BIQUADRATIC COUPLING FROM LATERAL FLUCTUATIONS OF EXCHANGE

STATEMENT

Two equal ferromagnetic layers, each of thickness t and exchange stiffness A, face each other across a nonmagnetic spacer. Their bilinear coupling varies along the film as

  J(x) = J₀ + ΔJ cos(kx), with k > 0 and ΔJ > 0.

Let θ be the angle between the laterally averaged magnetisations of the two layers. If the coupling is weak enough that the twists it produces are small, then the energy per area, after the twists have relaxed at fixed θ, is to second order in the coupling

  E(θ) = constant − J₀ cos θ + J₂ cos²θ,

  J₂ = ΔJ² coth(kt) / (4Ak) > 0.

The biquadratic term is lowest at θ = π/2, whatever the sign of the local coupling.

The measure of weakness is

  ε = ΔJ / [A k tanh(kt)].

The premises are ε ≪ 1 and |J₀| ≪ A k tanh(kt). In terms of ε the result reads J₂ = ε ΔJ/4.

CONVENTIONS

The unit vectors m₁ and m₂ give the directions of magnetisation. The coupling energy per area is −J(x) m₁·m₂ with both vectors taken at the spacer, so positive J favours parallel layers. The exchange energy per volume is A|∇m|². The amplitude ΔJ is half the difference between the largest and the smallest J. Angle brackets ⟨…⟩ denote the average over one period 2π/k in x.

The biquadratic energy is written +J₂(m₁·m₂)². In the convention −J₂(m₁·m₂)² the same coupling has the opposite sign.

In each layer z is the distance from the face at the spacer, so z = 0 is the inner face and z = t the outer one. Both magnetisations lie in the film plane and have azimuths

  φ₁ = θ/2 + u₁(x, z), φ₂ = −θ/2 + u₂(x, z).

The twists u₁ and u₂ have zero average over x at every depth. This makes θ the angle between the lateral means at every depth. For in-plane magnetisation |∇m|² = |∇φ|².

FIRST DERIVATION: MINIMUM OF THE ENERGY

Step 1. The energy to be minimised. The energy per area is

  E = ⟨∫₀ᵗ A(|∇u₁|² + |∇u₂|²) dz⟩ − ⟨J(x) cos(θ + u₁ − u₂)⟩,

where the twists in the second term are taken at z = 0. The coupling drives the twists, so u₁ and u₂ are of first order in the coupling. The expansion

  −J cos(θ + u₁ − u₂) = −J cos θ + J sin θ (u₁ − u₂) + …

has further terms of the form J(u₁ − u₂)², which are of third order. They are dropped. The average of the first term is −J₀ cos θ. In the second term J₀ drops out, because the twists have zero lateral mean. What remains is

  E = −J₀ cos θ + ⟨∫₀ᵗ A(|∇u₁|² + |∇u₂|²) dz⟩ + ΔJ sin θ ⟨cos(kx)(u₁ − u₂)⟩.

Step 2. Conditions at the minimum. Vary u₁ by δu₁ and integrate by parts. The volume term gives

  ∂²u₁/∂x² + ∂²u₁/∂z² = 0.

The free outer face gives ∂u₁/∂z = 0 at z = t. At the inner face the exchange energy contributes −2(A ∂u₁/∂z)δu₁ and the coupling contributes ΔJ sin θ cos(kx) δu₁. Their sum vanishes when

  A ∂u₁/∂z = (1/2) ΔJ sin θ cos(kx) at z = 0.

The same conditions hold for u₂ with the sign of the coupling term reversed. Hence u₂ = −u₁.

Step 3. The twist. The function

  u₁ = −b cos(kx) cosh[k(t − z)] / cosh(kt)

satisfies Laplace's equation and has zero slope at z = t. Its slope at z = 0 is b k tanh(kt) cos(kx). The inner condition therefore fixes

  b = ΔJ sin θ / [2Ak tanh(kt)].

Where the local coupling exceeds its mean, cos(kx) is positive and, for 0 < θ < π, the two magnetisations turn towards each other. Where it is below its mean they turn apart.

This stationary state is the minimum. The exchange term is a sum of squares that vanishes for constant twists, and the one constant with zero lateral mean is zero. The quadratic part of the energy is thus positive for every nonzero twist, and the minimum is unique.

Step 4. The energy at the minimum. Since ⟨cos²(kx)⟩ = ⟨sin²(kx)⟩ = 1/2, the exchange energy of one layer is

  (A b² k²/2) ∫₀ᵗ {cosh²[k(t − z)] + sinh²[k(t − z)]} dz / cosh²(kt).

The sum in braces is cosh[2k(t − z)], whose integral is sinh(2kt)/(2k) = sinh(kt) cosh(kt)/k. One layer therefore stores A b² k tanh(kt)/2, and two layers store

  A k tanh(kt) b².

At the spacer u₁ − u₂ = −2b cos(kx), so the coupling term equals −ΔJ sin θ b. With the value of b from step 3, the exchange cost is half the coupling gain, and

  E = −J₀ cos θ − ΔJ² sin²θ / [4Ak tanh(kt)].

Replace sin²θ by 1 − cos²θ. The part without θ joins the constant. The coefficient of cos²θ is

  J₂ = ΔJ² / [4Ak tanh(kt)] = ΔJ² coth(kt) / (4Ak).

This proves the statement.

SECOND DERIVATION: TORQUE AND FACE STIFFNESS

This route finds how stiffly a layer resists twisting at its inner face by building the layer up from thin slabs. It then averages the torque across the spacer and integrates that torque over θ. The twist inside the layer is not needed.

Step 1. Definition of the stiffness. Take a layer of thickness s with a free outer face. Let the torque per area needed to hold its inner face at the azimuth deviation v cos(kx) be S(s) v cos(kx). A layer of zero thickness offers no resistance, so S(0) = 0.

Step 2. One more slab. Add a slab of thickness ds at the inner face. The slab acts in two ways.

(a) It transmits torque across its thickness. An azimuth difference d between its two faces costs the energy A d²/ds per area. The derivative with respect to d is the transmitted torque, 2(A d/ds). A torque amplitude S v thus produces the azimuth difference (1/2) S v ds/A.

(b) It resists lateral bending. The energy density A(∂φ/∂x)² gives a restoring torque per volume whose balance requires −2(A ∂²φ/∂x²). For φ = v cos(kx) this equals 2Ak² v cos(kx), so the slab adds the torque amplitude 2Ak² v ds per area.

To first order in ds the new face has the deviation amplitude v[1 + (1/2) S ds/A] and carries the torque amplitude v[S + 2Ak² ds]. Their ratio is the new stiffness:

  S(s + ds) = [S + 2Ak² ds] / [1 + (1/2) S ds/A].

Expansion to first order in ds gives

  dS/ds = 2Ak² − (1/2) S²/A.

Step 3. Solution. Put S = 2Ak y. Then dy/ds = k(1 − y²) with y(0) = 0. Separation of variables gives artanh y = ks. For the full layer

  S = 2Ak tanh(kt).

Step 4. Response of the two layers. The coupling exerts the torque −J(x) sin(φ₁ − φ₂) per area on layer 1 and the opposite torque on layer 2. To first order its part that oscillates in x is −ΔJ sin θ cos(kx) on layer 1. Division by S gives the twist of that face, and layer 2 twists by the same amount in the other direction. The relative azimuth at the spacer is therefore

  θ + δ, with δ = −(2ΔJ sin θ / S) cos(kx).

Step 5. Mean torque. An external agent holds θ with a torque that is uniform in x. It must balance the lateral mean of the coupling torque,

  T(θ) = ⟨J(x) sin(θ + δ)⟩.

Expand the sine to first order in δ. Since ⟨δ⟩ = 0, the constant J₀ contributes J₀ sin θ. The oscillating part contributes cos θ ⟨ΔJ cos(kx) δ⟩. With ⟨cos²(kx)⟩ = 1/2 the sum is

  T(θ) = J₀ sin θ − (ΔJ²/S) sin θ cos θ.

Step 6. Energy from work. In a slow rotation by dθ the agent turns the mean of layer 1 by dθ/2 and that of layer 2 by −dθ/2, with opposite torques of size T. The work per area is T dθ. The twists have zero lateral mean, so a uniform torque does no work on them. Hence dE/dθ = T, and integration gives

  E(θ) = constant − J₀ cos θ + [ΔJ²/(2S)] cos²θ.

With S from step 3 the last coefficient is

  J₂ = ΔJ²/(2S) = ΔJ² coth(kt) / (4Ak).

This proves the statement a second time.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

– The magnetisations lie in the film plane and have fixed length, and the twists depend on x and z.
– The coupling acts at the inner faces and depends on the local relative azimuth through J(x) cos(φ₁ − φ₂).
– The outer faces are free of torque from the oscillating twists.
– Exchange is the one energy that resists these twists. Anisotropy, applied field and dipolar energy are left out of their stiffness.
– The lateral mean directions are held uniform through the depth of each layer.
– The twists are small, and terms of third order in the coupling are dropped.

The first route assumes in addition that the layers settle into the state of lowest energy at fixed θ. It uses a twist field that is smooth through the whole depth, and it yields that field together with the energy.

The second route assumes static balance of torques at each face and a linear response of each layer. It also assumes a reversible rotation, so that the work of the external agent is stored as energy. It uses each layer through its face stiffness alone.

ORDER OF THE FIRST CORRECTION

The first dropped term of the coupling energy is (1/2) J(x) cos θ δ², with δ = −2b cos(kx). Its oscillating part averages to zero because ⟨cos³(kx)⟩ = 0. Its constant part gives J₀ b² cos θ. The twist of first order makes the second-order energy stationary, so its own correction does not enter at third order. The complete third-order energy is thus J₀ b² cos θ.

The second-order lowering of the energy is A k tanh(kt) b² = J₂ sin²θ. For sin θ ≠ 0 the ratio of the third-order term to this lowering is J₀ cos θ / [A k tanh(kt)]. This is why the premises limit |J₀| as well as ΔJ.

CONSEQUENCES

1. Thin and thick layers. For kt → 0, coth(kt) approaches 1/(kt), and

  J₂ → ΔJ² / (4A k² t).

For kt → ∞, coth(kt) approaches 1, and J₂ → ΔJ²/(4Ak). In the thin limit the twist is uniform through the depth and the whole layer resists it. In the thick limit the twist decays as exp(−kz) from the inner face, and the total thickness drops out.

2. Wide terraces. Let terraces of width L alternate between stronger and weaker coupling. One period holds two terraces, so k = π/L. In the thin limit

  J₂ → ΔJ² L² / (4π² A t), ε → ΔJ L² / (π² A t).

At fixed ΔJ both grow as L². A terrace twice as wide thus requires a ΔJ four times smaller if ε is to stay the same. At that fixed ε the relation J₂ = ε ΔJ/4 makes J₂ four times smaller too.

3. Several Fourier components. Let J(x) = J₀ + Σ ΔJₙ cos(nkx). The twists respond linearly, and different cosines are orthogonal over a period. Their second-order energies therefore add:

  J₂ = Σ ΔJₙ² coth(nkt) / (4Ank).

For flat terraces with J = J₀ ± D and abrupt steps, the Fourier amplitudes have size 4D/(πn) for odd n and vanish for even n. Hence

  J₂ = [4D²/(π²Ak)] Σ coth(nkt)/n³, n = 1, 3, 5, …

In the thin limit the sum becomes Σ 1/(n⁴kt) = (π/2)⁴/(6kt). With k = π/L this gives J₂ → D²(L/2)²/(6At).

4. Unequal layers. If the face stiffnesses are S₁ and S₂, step 4 of the second derivation gives δ = −ΔJ sin θ (1/S₁ + 1/S₂) cos(kx). Steps 5 and 6 then yield

  J₂ = (ΔJ²/4)(1/S₁ + 1/S₂), with Sᵢ = 2Aᵢk tanh(ktᵢ).

If one layer is made rigid while the other is kept, J₂ falls to half its value for two equal layers.

5. Resting angle. With c = cos θ the energy is

  E = constant + J₂ [c − (1/2) J₀/J₂]².

For |J₀|/2 < J₂ the minimum lies at cos θ = (1/2) J₀/J₂, between parallel and antiparallel. For |J₀|/2 ≥ J₂ it is parallel if J₀ > 0 and antiparallel if J₀ < 0.

A MODEL TRILAYER WITH WIDE TERRACES

Take a model of Fe/Au/Fe type with terraces 100 nm wide. Assumed parameters are the layer thickness t = 5 nm, the stiffness A = 2 × 10⁻¹¹ J/m, the amplitude ΔJ = 10⁻⁵ J/m² and the mean coupling J₀ = 2 × 10⁻⁷ J/m². The results below belong to this model.

The wave number is k = π/L = 0.0314 nm⁻¹, so kt = 0.157. The scale that resists the twists is A k tanh(kt) = 9.79 × 10⁻⁵ J/m². It gives

  ε = 0.102,

  J₂ = 2.55 × 10⁻⁷ J/m².

At θ = π/2 the relative azimuth at the spacer oscillates with amplitude ε, which is 5.85 degrees. The ratio of J₀ to A k tanh(kt) is 0.00204.

The effect of the small-angle expansion can be tested at θ = π/2. Keep the shape of the twist from the first derivation, with b free, and leave the coupling energy unexpanded. The energy is then

  A k tanh(kt) b² − ΔJ J₁(2b),

where J₁ is the Bessel function of order one, from ⟨cos(kx) sin(2b cos(kx))⟩ = J₁(2b). The mean coupling drops out, because ⟨sin(2b cos(kx))⟩ = 0. Minimisation over b lowers the energy by 0.99741 times J₂.

Since J₀/2 is smaller than J₂, the resting angle lies between parallel and antiparallel. It follows from cos θ = 0.392 as θ = 66.9 degrees.

If the same ΔJ is read as the half-difference D of flat terraces with abrupt steps, the series of consequence 3 gives J₂ = 4.21 × 10⁻⁷ J/m². This is 1.65 times the value for the cosine.

The dependence on terrace width, with the other parameters unchanged and cosine variation, is as follows.

  Width L (nm) | ε | J₂ (J/m²)
  25 | 0.00714 | 1.79 × 10⁻⁸
  50 | 0.0262 | 6.54 × 10⁻⁸
  100 | 0.102 | 2.55 × 10⁻⁷

Both columns rise with L by the same factor, because J₂ = ε ΔJ/4 and ΔJ is held fixed.

The plot below shows J₂ for cosine variation against the terrace width, together with its thin and thick limits, at fixed t = 5 nm, A = 2 × 10⁻¹¹ J/m and ΔJ = 10⁻⁵ J/m². The full result follows the thick limit, proportional to L, for narrow terraces and the thin limit, proportional to L², for wide ones. The two limits cross at kt = 1, which is L = πt = 15.7 nm, and the full result lies above both there.

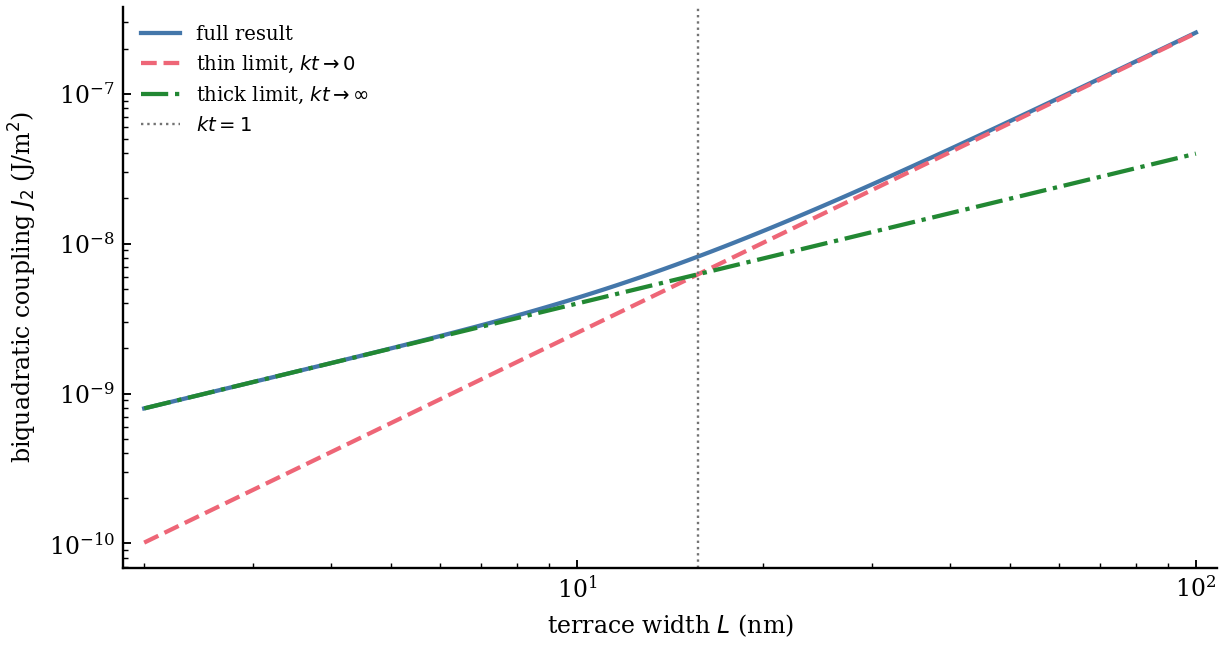

